**Question: where do the one-loop coefficients in the hydrogen 1s hyperfine splitting come from?**

The radiative corrections to the Fermi energy E_F are quoted as a series that starts with α/(2π), continues with α(Zα)(ln 2 − 5/2) and then has a squared logarithm. I can follow the first term, but the second looks like magic. Can someone derive all three and say how much each contributes for hydrogen 1s?

**Answer**

The result to be derived is

ΔE = E_F [ α/(2π) + α(Zα)(ln 2 − 5/2) − (8/3)(α/π)(Zα)² ln²(1/(Zα)) + … ]

The dots stand for terms of relative order α(Zα)² with at most one logarithm, and for higher orders.

**1. Premises and the Fermi energy**

The nucleus is infinitely heavy and pointlike, with charge Z and magnetic moment μ. I work to first order in μ and to one loop. Units: ħ = c = 1, e² = 4πα, metric (+,−,−,−), and electron mass m = 1 until section 7. Write β = γ⁰. The Dirac equation is (p̸ − V̸ − 1)ψ = 0 with V̸ = βU + γ·a, and in momentum space

U(k) = −4πZα/k²,  a(k) = i g (μ×k)/k²,

where g is a constant containing the electron charge.

Between slow electrons the lower spinor components are σ·p/2, so the spin part of γ·a is iσ·(k×a)/2. Averaging over directions in an S state, k×(μ×k) → (2/3)k²μ. This leaves a contact interaction, and

E_F = −(g/3)⟨σ·μ⟩ |ψ(0)|².

**2. Exchange of two hard photons**

The order α(Zα) comes from momenta k ~ 1, where one Coulomb and one magnetic photon are exchanged. Atomic momenta are of order Zα, so the electron may be put at rest, p = (1, 0), and the wave function replaced by ψ(0). Let q = (0, k), Q = γ·k and B = γ·a(k). Since k·a = 0, QB = −BQ. Also p̸ + q̸ = β − Q and (p+q)² − 1 = −k², so the propagator is

S = 1/(p̸+q̸−1) = −(β − Q + 1)/k².

With βu = u, (β+1)Bu = 0, and therefore ū βSB u = ū QB u/k². The averaged value is (2/3)g σ·μ/k². The opposite order of the photons gives the same, because reversing the matrices and replacing a(k) by a(−k) each change the sign. Multiplying by U and integrating with d³k/(2π)³ gives E_F (8Zα/π) ∫dk/k².

Let one-loop corrections multiply the amplitude by 1 + (α/4π)F(k). For k → 0 the amplitude must become the nonrelativistic product of Coulomb potential, propagator −2/k² and magnetic vertex, the last one multiplied by 1 + a_e. Hence a_e = (α/4π)F(0). This part is already contained in a_e E_F, evaluated with the Coulomb wave function, and has to be subtracted:

ΔE(self-energy) = E_F { (α/4π)F(0) + (8Zα/π)(α/4π) ∫₀^∞ dk [F(k) − F(0)]/k² }.

**3. The function F(k)**

In Feynman gauge the radiative photon adds −ie²∫d⁴l/(2π)⁴ γ^α … γ_α/l². Give the denominators l², (p−l)²−1 and (p+q−l)²−1 the weights 1−x, x−y and y, with 0 < y < x < 1. With l = L + xp + yq they combine into L² − Δ, where

Δ = x² + w k²,  w = y(1−y).

A regulator photon of mass Λ is subtracted. In units of α/4π the momentum integrals are then

• 1/(L²−Δ)² → ln[(1−x)Λ²/Δ]
• 1/(L²−Δ)³ → −1/(2Δ), with L^μL^ν: (g^{μν}/4) ln[(1−x)Λ²/Δ]
• 1/(L²−Δ)⁴ → 1/(6Δ²), with L^μL^ν: −g^{μν}/(12Δ)

After the shift p̸−l̸ and p̸+q̸−l̸ become, apart from L̸,

C = (1−x)β + yQ,  D = (1−x)β − (1−y)Q.

The contraction γ^α…γ_α multiplies a scalar by 4, a single vector by −2, a product of two orthogonal vectors by 0 and a product of three by +2. Each diagram is now divided by QB/k².

*Self-energy.* Here y = x, and Σ = ∫dx [4 − 2(1−x)(p̸+q̸)] ln[(1−x)Λ²/Δ]. After mass renormalisation Σ is a multiple of S⁻¹ plus the number −2∫dx(1+x) ln(1+(1−x)k²/x). The QB part of βS²B is −2QB/k⁴. So

F₁ = −2∫dx(1−x) ln[(1−x)Λ²/Δ] + (4/k²)∫dx(1+x) ln(1+(1−x)k²/x).

*External legs.* The factor Z₂ = 1 + dΣ/dp̸ at p̸ = 1 gives

F₂ = −2∫dx(1−x) ln[(1−x)Λ²/x²] + 4∫dx(1−x²)/x.

*Vertices.* The magnetic one has the matrix γ^α(D+1)B(C+1)γ_α = −2CBD − 2B, the electric one γ^α(C+1)β(D+1)γ_α = −2DβC + 8(1−x) − 2β. Each contributes ∫∫dxdy {2 ln[(1−x)Λ²/Δ] − n/Δ} with

n(magnetic) = 2(1−x)² + 4(1−x) − 2 + 2wk²,
n(electric) = −2(1−x)² + 8(1−x) − 2 + 2wk².

Because wk² = Δ − x², the sum of both is 8 − 12x − 4x² + 4Δ.

*Photon spanning both exchanges.* The propagator of p−l occurs twice, which gives the Feynman weight 6(x−y). The terms with L^μL^ν contract to (12y−4)QB, and the rest to −2[(1−y)((1−x)² − y²k²) + 1 + y]QB. With (1−y)y²k² = y(Δ − x²) this becomes

F₄ = ∫∫dxdy k²(x−y) { (2−4y)/Δ − 2(2−2x+x²+2xy)/Δ² }.

Since ∂Δ/∂y = (1−2y)k², integrating the first term by parts in y gives −4x ln x + 2∫dy ln Δ.

In the sum ln Λ² has the coefficient −1 − 1 + 2 = 0. The terms independent of k, apart from 4(1−x²)/x, integrate to −9 when −4x ln x is included:

F(k) = −9 + ∫₀¹dx { [2(1−x) + 4(1+x)/k²] ln(1+(1−x)k²/x) + 4(1−x²)/x
  + ∫₀ˣdy [ −2 ln Δ − (8−12x−4x²)/Δ − 2k²(x−y)(2−2x+x²+2xy)/Δ² ] }.

The soft-photon singularities at x → 0 cancel under the common x integral.

**4. The term α/(2π)**

Let ℓ = ln(1+k²/x)/k². At small x and k the singular parts are 4ℓ from the self-energy, −8ℓ from the vertices, 4ℓ − 4/x from the spanning photon and 4/x from the legs. They add up to zero. What remains is bounded by a constant plus a multiple of |ln x|, so the limit k → 0 may be taken under the integral. The curly bracket tends to

8(1−x²)/x − (8−12x−4x²)/x − 4x ln x = 12 − 4x − 4x ln x.

Its integral is 11, so F(0) = 11 − 9 and a_e = (α/4π)F(0) = α/(2π).

**5. The self-energy part of α(Zα)**

I integrate over k and y at fixed x, and over x last. The basic integral is ∫₀^∞dk/(1+ck²) = π/(2√c). With ln(1+u) = ∫₀¹ds u/(1+us) and derivatives with respect to parameters it yields

• ∫dk ln(1+ck²)/k² = π√c
• ∫dk [ln(1+ck²)/k² − c]/k² = −(π/3)c^(3/2)
• ∫dk [1/Δ − 1/x²]/k² = −π√w/(2x³)
• ∫dk /Δ² = π/(4x³√w)

Set θ = arcsin √x and W = √(x(1−x)). The y integrals follow from y = sin²φ:

∫₀ˣdy/√w = 2θ,  ∫₀ˣdy y/√w = θ − W,  ∫₀ˣdy y²/√w = (3/4)(θ − W) − xW/2.

Collecting everything, ∫dk[F(k) − F(0)]/k² = π∫₀¹dx h(x) with

h = x⁻³ { θ(2 − 15x/4 + x²/2 − x³) + W(−2 + 29x/12 − 8x³/3) }.

To integrate, take G = −1/x² + 15/(4x) + (ln x)/2 − x − 7/4, whose derivative is the factor of θ in h. Since dθ/dx = 1/(2W),

h = d/dx [θG + W/x² − (37/12)W/x] − (ln x)/(4W) + (−37/24 − 13x/6 + 8x²/3)/W.

The square bracket vanishes at x = 1. At x → 0 its terms in x^(−3/2) and x^(−1/2) cancel, so it vanishes there too. With ∫dx/W = π, ∫dx x/W = π/2, ∫dx x²/W = 3π/8 and ∫dx ln x/W = −2π ln 2,

∫₀¹dx h = (π/2)ln 2 − 13π/8 = (π/2)(ln 2 − 13/4).

The prefactor is (8Zα/π)(α/4π)·π = 2α(Zα)/π, hence

ΔE(self-energy, hard) = α(Zα)(ln 2 − 13/4) E_F.

**6. Vacuum polarisation**

The standard one-loop polarisation, renormalised at zero momentum, multiplies a static photon propagator by 1 + Π(k), with

Π(k) = (2α/π)∫₀¹dv v(1−v) ln(1 + v(1−v)k²).

Π(0) = 0, so nothing is subtracted. By the first integral of section 5, one corrected photon line gives

(8Zα/π)∫dk Π/k² = (16α(Zα)/π)∫₀¹dv [v(1−v)]^(3/2) = (16α(Zα)/π)(3π/2⁷) = (3/8)α(Zα).

The loop in the Coulomb photon (electric loop) gives 3/8, and the loop in the magnetic photon gives another 3/8. Together with the self-energy,

ln 2 − 13/4 + 3/4 = ln 2 − 5/2.

**7. The squared logarithm**

Restore m. The premise for this term is a nonrelativistic electron with dipole coupling to the radiation, for momenta between Zαm and m. Second-order perturbation theory, minus the mass shift of a free electron, gives

δE = (2α/(3πm²)) ∫dω ⟨p·(H−E)(ω+H−E)⁻¹p⟩.

A logarithm in ω arises where the intermediate energy, of order k²/m, lies below ω. There the denominator is ω. From (H−E)ψ = 0 follows ⟨p·(H−E)p⟩ = ½⟨∇²V⟩, and ∇²U = 4πZα δ³(r). Each interval dω/ω therefore adds the potential λδ³(r) with λ = 4α(Zα)/(3m²), acting on momenta up to k_ω = √(mω).

This potential changes the wave function at the nucleus, and with it the Fermi contact energy. The relative change is 2λG(0,0), where G is the Green function of E − H. Its logarithm comes from one Coulomb exchange between two free propagators −2(m/k²). With ∫d³k′/(2π)³ 1/(k′²|k−k′|²) = 1/(8k),

G(0,0) → −(m²Zα/π)∫dk/k = −(m²Zα/π) ln(k_ω/(Zαm)).

The Fermi contact term also enters V directly, through ∇²V. The momentum integral is then ∫dk k⁴/(k²+(Zαm)²)², whose expansion at large k has no 1/k term, so it brings no second logarithm.

With ω = k²/m, dω/ω = 2dk/k, and k running from Zαm to m,

ΔE/E_F = −2λ(m²Zα/π)∫(2dk/k) ln(k/(Zαm)) = −(8/3)(α/π)(Zα)² ln²(1/(Zα)).

This completes the three terms.

**8. Numbers for hydrogen 1s**

For Z = 1 the contributions relative to E_F are

• α/(2π): 0.0011614
• α(Zα)(ln 2 − 13/4), self-energy: −1.362 × 10⁻⁴
• (3/4)α(Zα), vacuum polarisation: 3.994 × 10⁻⁵
• α(Zα)(ln 2 − 5/2), sum of the last two: −9.622 × 10⁻⁵
• squared logarithm: −7.99 × 10⁻⁶

The three terms of the series add up to 0.001057. For an assumed Fermi energy of 0.006 meV this is a shift of 6.34 × 10⁻⁶ meV, or 1.53 × 10⁶ s⁻¹ as a frequency. The two binding terms are negative and reduce the shift α/(2π) by 9.0 percent.

How does the balance between the three terms change when the nuclear charge Z grows? The plot shows each term and their sum, relative to E_F, for the 1s state with a pointlike, infinitely heavy nucleus; the terms behind the dots are left out. While α/(2π) stays constant, the two binding terms become more negative, and near the right edge they cancel it in the truncated sum.

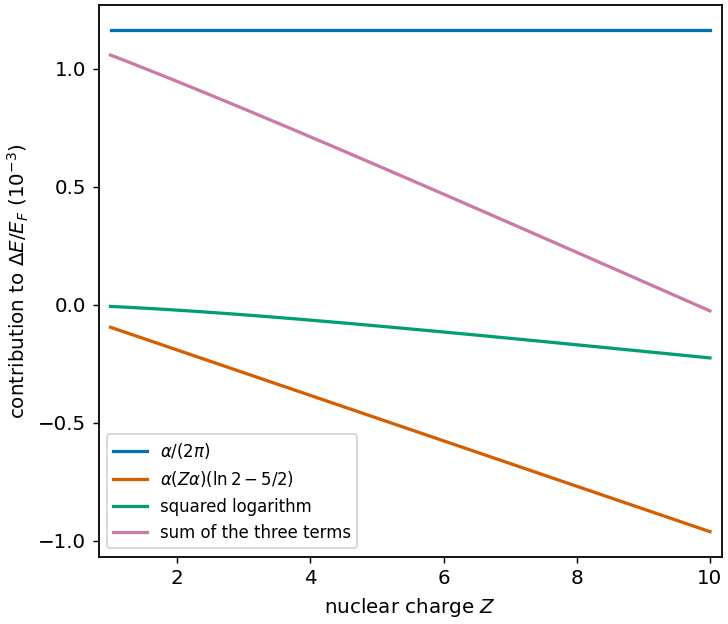

